THERMAL CREEP AND THE TRANSPIRATION PRESSURE IN A CLOSED TUBE: SOLUTION

Question. A long tube of inner radius a is closed at both ends and filled with a gas. Its wall temperature T(x) rises along the axis x. Derive

(a) the velocity with which the gas creeps along the wall,
(b) the steady pressure gradient that this creep sets up, to leading order at small Knudsen number,
(c) the pressure difference between the ends for nitrogen in a narrow gauge tube.

PREMISES AND CONVENTIONS

P1. The gas is dilute and ideal, with molecular mass m, number density n and mass density ρ = mn. Its pressure is p = nkT = ρkT/m, where k is the Boltzmann constant. The model follows the translational motion of the molecules; q denotes the translational heat flux along x.

P2. Collisions are described by a relaxation model. They make the shear stress decay at the rate ν and the translational heat flux at the rate 2ν/3.

P3. The tube is long: a is small compared with the length over which T changes. The flow is steady and slow. Inertia, radial velocity and terms of second order in axial gradients are dropped. Over one cross-section T, p, ρ and the viscosity μ are uniform, and T equals the wall temperature there.

P4. The wall reflects diffusely: molecules leave it with no mean tangential velocity. Molecules arriving at the wall have the velocity distribution of the gas outside the thin wall layer (Maxwell's closure).

P5. No net mass crosses any section of the closed tube.

A prime on T or p means d/dx. Near the wall, y is the distance from the wall into the gas, u is the gas velocity along x, and G = ∂u/∂y. The mean free path is defined through the viscosity,

λ = (μ/p) √(πkT/(2m)),     Kn = λ/a,

and Kn is small.

PART (a): THE CREEP VELOCITY

Step 1. Scaled velocities and averages.

Let C be the molecular velocity relative to the gas velocity. Put w = √(kT/m) and c = C/w. The local Maxwell distribution f_M then gives c the Gaussian weight (2π)^(−3/2) exp(−c²/2). Angle brackets ⟨…⟩ denote integrals with this weight over all c. The brackets ⟨…⟩₋ denote the same integrals restricted to c_y < 0, the molecules moving towards the wall; they are not renormalised.

The moments needed are

⟨c²⟩ = 3,   ⟨c⁴⟩ = 3·5,   ⟨c⁶⟩ = 3·5·7,
⟨|c_y|⟩₋ = 1/√(2π),   ⟨|c_y|³⟩₋ = 2/√(2π),   ⟨c_y²⟩₋ = 1/2.

Also define S = (c² − 5)/2. Since c_x² averages to c²/3 over directions,

⟨c_x² S⟩ = (⟨c⁴⟩ − 5⟨c²⟩)/6 = 0,     (1)
⟨c² c_x² S⟩ = (⟨c⁶⟩ − 5⟨c⁴⟩)/6 = 5.     (2)

Step 2. The collision model.

Write the distribution as f = f_M(1 + Φ), with Φ small. A term b c_x S in Φ carries no net momentum, by (1), and no density or energy, because it is odd in c_x. By (2) it carries the heat flux

q = ½ρw³ b ⟨c² c_x² S⟩ = (5/2) p w b,     (3)

where p = ρw² was used. The steady kinetic equation with the relaxation rates of P2 is

v·∇f = ν(f_S − f),   f_S = f_M(1 + b c_x S/3),     (4)

where v is the molecular velocity and b is tied to the actual heat flux by (3). The function f_S carries one third of the heat flux of f. Collisions therefore change q at the rate ν(q/3 − q) = −2νq/3, as P2 requires. Since f_S carries no shear stress, the shear stress decays at the rate ν.

Step 3. The left side of the kinetic equation.

To first order in the gradients, f on the left of (4) is replaced by f_M. The pressure gradient is dropped here; equation (17) below shows that p'/p is of order Kn² times T'/T. At constant pressure n is proportional to 1/T, so f_M varies with temperature as T^(−5/2) exp(−mC²/(2kT)). Hence

∂ln f_M/∂x = (T'/T)(mC²/(2kT) − 5/2) = (T'/T) S.

The velocity gradient enters through C_x = v_x − u(y):

∂ln f_M/∂y = mC_x G/(kT) = c_x G/w.

The first derivative is multiplied by w c_x and the second by w c_y. The product of u with an axial gradient is of second order and is dropped. Dividing (4) by f_M gives

w c_x S T'/T + c_x c_y G = ν(b c_x S/3 − Φ).     (5)

Step 4. Solution for the distribution.

Solving (5) for Φ,

Φ = [b/3 − wT'/(νT)] c_x S − (G/ν) c_x c_y.     (6)

The shear term is odd in c_y and carries no heat flux along x. The coefficient of c_x S must therefore equal b itself:

b = b/3 − wT'/(νT),   so   b = −(3/2) wT'/(νT).     (7)

The shear term determines the viscosity. The flux of x-momentum in the direction of y is

P_xy = ρw²⟨c_x c_y Φ⟩ = −(pG/ν)⟨c_x² c_y²⟩ = −pG/ν.

Comparison with the Newtonian law P_xy = −μG gives

μ = p/ν.     (8)

Inserting (7) and (8) in (3) gives the translational heat flux

q = −(15/4)(k/m) μ T'.     (9)

The heat flows from hot to cold, as its sign states.

Step 5. Tangential momentum brought to the wall.

Molecules with c_y < 0 strike the wall. Per unit area and time they bring the x-momentum

J = ρw⟨|c_y| (u + w c_x)(1 + Φ)⟩₋.

The integral of c_x|c_y| vanishes by oddness in c_x, and so does that of |c_y|Φ. What remains is

J = ρwu⟨|c_y|⟩₋ + p⟨c_x |c_y| Φ⟩₋.     (10)

For the thermal part of Φ, the average needed is

⟨c_x² |c_y| S⟩₋ = ½[⟨c_x⁴|c_y|⟩₋ + ⟨c_x²c_z²|c_y|⟩₋ + ⟨c_x²|c_y|³⟩₋ − 5⟨c_x²|c_y|⟩₋]
= ½(3 + 1 + 2 − 5)/√(2π)
= 1/(2√(2π)).

For the shear part, c_y = −|c_y| on the incoming side. Thus −(G/ν)c_x c_y equals +(G/ν)c_x|c_y|, and the average needed is ⟨c_x² c_y²⟩₋ = 1/2. With (8), equation (10) becomes

J = ρwu/√(2π) + pb/(2√(2π)) + μG/2.     (11)

Step 6. Momentum balance at the wall.

Diffusely re-emitted molecules carry no mean tangential momentum away, so J is the whole tangential force per unit area on the wall. In the steady state this force equals the shear stress μG delivered by the gas through the thin wall layer. Setting J = μG in (11) and solving for u,

u = √(π/2) μG/(ρw) − wb/2.     (12)

The first coefficient is λ, because λ = √(π/2) μw/p and p = ρw². For the second term, (7) and (8) give

−wb/2 = (3/4) μw²T'/(pT) = (3/4) μT'/(ρT).

The velocity at the wall is therefore

u = λG + u_c,   u_c = (3/4) [μ/(ρT)] dT/dx.     (13)

Here u_c is the thermal creep velocity. It is positive when T' is positive: the gas creeps along the wall from cold to hot, opposite to the heat flux. The origin of this motion can be read from (11). With G = 0, the heat-carrying part of the distribution brings negative x-momentum to the wall when T' > 0, and a positive gas velocity must cancel it.

PART (b): THE PRESSURE GRADIENT

Step 7. Flow inside the tube.

Let r be the distance from the axis. Under P3 the axial force balance is

(1/r) d/dr(r μ du/dr) = p'.

One integration, with a finite velocity gradient on the axis, gives du/dr = p'r/(2μ). A second integration gives

u(r) = u(a) − p'(a² − r²)/(4μ).

At the wall y = a − r, so G = −du/dr = −p'a/(2μ). The boundary condition (13) then fixes u(a), and

u(r) = u_c − λap'/(2μ) − p'(a² − r²)/(4μ).     (14)

The first term is creep, the second is slip of the pressure-driven flow, and the third is the Poiseuille profile.

Step 8. No net flow.

Since ρ is uniform over the section, P5 requires the area average of u to vanish. The average of a² − r² is

(2/a²)∫₀ᵃ (a² − r²) r dr = a²/2.

Averaging (14) and setting the result to zero gives

u_c = [a²p'/(8μ)] (1 + 4λ/a).     (15)

The term 4λ/a is 4Kn. At leading order the bracket is replaced by 1, so p' = 8μu_c/a². With u_c from (13),

dp/dx = [6μ²/(ρT a²)] dT/dx.     (16)

This is the required pressure gradient. Pressure and temperature rise in the same direction, so the hot end has the higher pressure.

Step 9. Consistency of the expansion.

Divide (16) by p and use μ²/(ρp) = μ²w²/p² = 2λ²/π. The result is

d ln p/d ln T = 6μ²/(ρp a²) = (12/π) Kn².     (17)

The relative pressure gradient is thus smaller than the relative temperature gradient by a factor of order Kn². This justifies its omission in Step 3 at the order retained.

The velocity profile at the same order follows by putting p' = 8μu_c/a² in (14) and dropping the slip term:

u(r) = u_c(2r²/a² − 1).

At the wall the gas moves towards the hot end with speed u_c. On the axis it returns towards the cold end with the same speed. The velocity changes sign at r = a/√2, which divides the cross-section into two equal areas. The tube therefore contains a steady circulation although its net flow is zero.

r/a runs from the axis to the wall in the plot, which shows the leading-order velocity in units of u_c together with its two parts, the uniform creep and the pressure-driven return flow. The return flow is twice as fast as the creep on the axis and vanishes at the wall, so the total velocity changes sign in between, at r = a/√2.

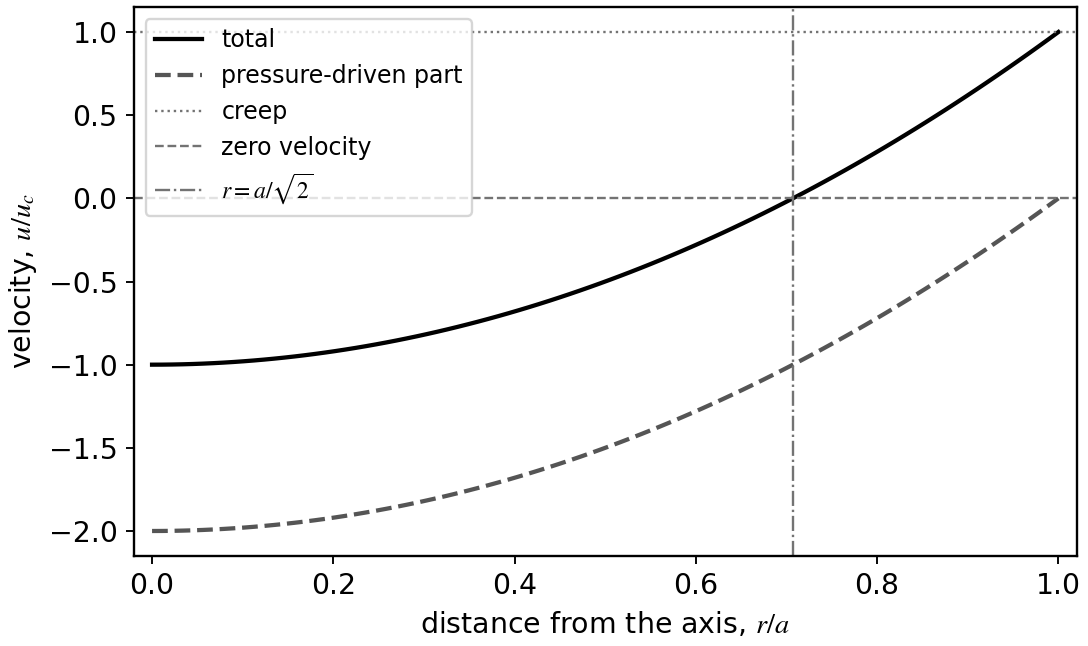

Step 10. Difference between the ends.

Let the cold end have temperature T₁ and pressure p₁, and the hot end T₂ and p₂. The ideal gas law gives ρT = pm/k, so (16) becomes

p dp = [6k/(ma²)] μ² dT.

The length of the tube and the shape of T(x) have dropped out. Integration from the cold end to the hot end gives

p₂² − p₁² = [12k/(ma²)] ∫ μ² dT.

Write Δp = p₂ − p₁. The left side is 2p₁Δp(1 + Δp/(2p₁)), and by (17) the correction in this bracket is of order Kn². At leading order

Δp = [6k/(ma²p₁)] ∫ μ² dT,   from T₁ to T₂.     (18)

For a viscosity that depends on temperature as μ = μ₁(T/T₁)^ω, with μ₁ its value at T₁, the integral is elementary:

Δp = [6kμ₁²T₁/(ma²p₁)] · [(T₂/T₁)^(2ω+1) − 1]/(2ω + 1).     (19)

At fixed temperatures, Δp varies as 1/(a²p₁): halving the radius makes it four times as large, and halving the pressure doubles it, as long as Kn stays small.

PART (c): NITROGEN IN A GAUGE TUBE

The tube has an inner diameter of 0.5 mm, hence a = 0.250 mm. Its cold end is at 300 K and 1 kPa, and its hot end is at 400 K. The molecular mass is 28 amu. The viscosity is modelled by the power law above, with the assumed values μ₁ = 1.8 × 10⁻⁵ Pa s at the cold end and ω = 0.7. The pressure difference found below is that of this model.

First, the Knudsen number. From the definition of λ, evaluated at the pressure p₁,

cold end:   λ = 6.73 μm,   Kn = 0.0269;
hot end:    λ = 9.51 μm,   Kn = 0.0380.

Next, the two factors in (19) that contain the gas constant per unit mass and the temperatures:

k/m = 297 J/(kg K),
[(T₂/T₁)^(2ω+1) − 1]/(2ω + 1) = 0.414.

Equation (19) then gives

Δp = 1.1 Pa,
Δp/p₁ = 0.11 percent.

The slip term 4Kn omitted between (15) and (16) is 0.11 at the cold end and 0.15 at the hot end, compared with 1.

Answer: in the leading-order model, the hot end of the closed tube stands 1.1 Pa above the cold end.